# Estimating a subband energy from a thickness–temperature map

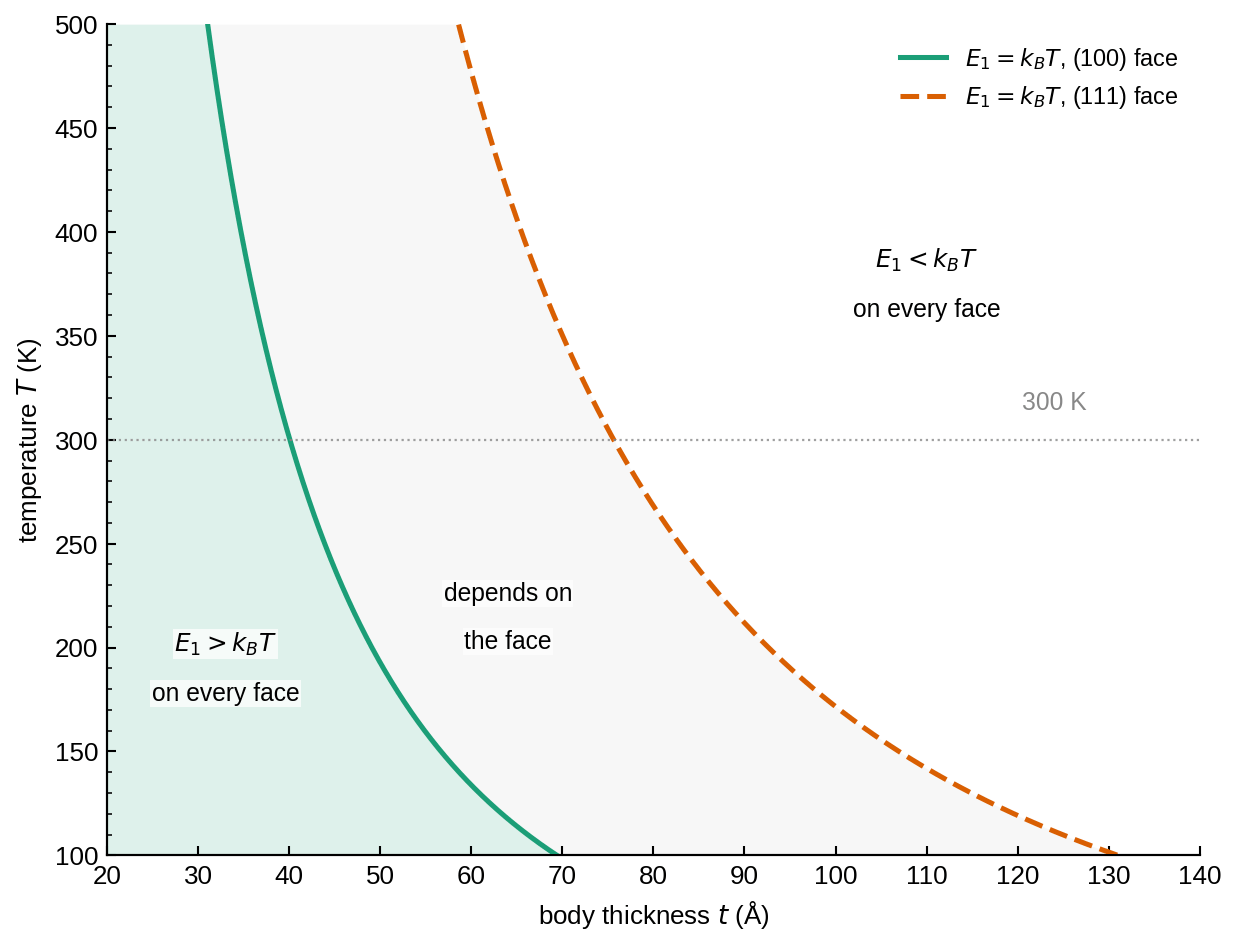

The map is for a film with silicon-type valleys, treated in the effective-mass approximation with hard walls and a flat band inside. Each curve marks where the lowest subband energy $E_1$, measured from the bulk band edge, equals $k_BT$. The task is to find $E_1$ for a 40 Å film with a (111) face. At that thickness the dashed curve has already left the top of the frame.

**1. Read height as energy.** At a given thickness, the height of a curve is a temperature $T_b$, and $E_1 = k_BT_b$. Every 100 K of height is worth 8.6 meV. This holds whatever the film's actual temperature, because $E_1$ in this model doesn't depend on it.

**2. Take the mass ratio from a horizontal cut.** Between hard walls,

$$T_b \propto \frac{1}{m_z t^2},$$

where $m_z$ is the mass along the surface normal in the lowest valleys and $t$ the thickness. Follow the dotted line and read the thickness at each crossing. Divide the larger by the smaller and square the result: you should get about 3.6. That is how much heavier $m_z$ is on (100) than on (111). A cut along the bottom edge of the frame gives the same ratio and checks your reading.

**3. Borrow the other curve.** At fixed thickness, the same 3.6 is the ratio of the two heights. Read the solid curve at 40 Å and multiply by 3.6. The missing dashed point lies near 1080 K, so $E_1 \approx 93$ meV.

**4. Soften the walls.** A finite barrier lets the wavefunction leak out, and for a level deep below the barrier top this acts like extra thickness:

$$\delta \approx \frac{2m_{\rm ox}}{m_z\kappa}, \qquad \kappa = \frac{\sqrt{2m_{\rm ox}V}}{\hbar}.$$

For an SiO₂-like barrier, with $V = 3.05$ eV and $m_{\rm ox} = 0.5\,m_0$, and with $m_z = 0.254\,m_0$ on (111), $\delta$ is about 6 Å. So repeat step 3, but enter the solid curve at 46 Å. The estimate falls to about 70 meV, a quarter below the hard-wall value. Non-parabolicity would lower it by a few meV more.

The solid curve serves here only as a hard-wall template, so the $\delta$ to add is that of the (111) film. For a (100) film, the heavier $m_z$ cuts $\delta$ to under 2 Å. Finite barriers therefore move the dashed boundary left by more than the solid one, and the grey region between them narrows by 4 to 5 Å.

Time and hardware: a run of the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
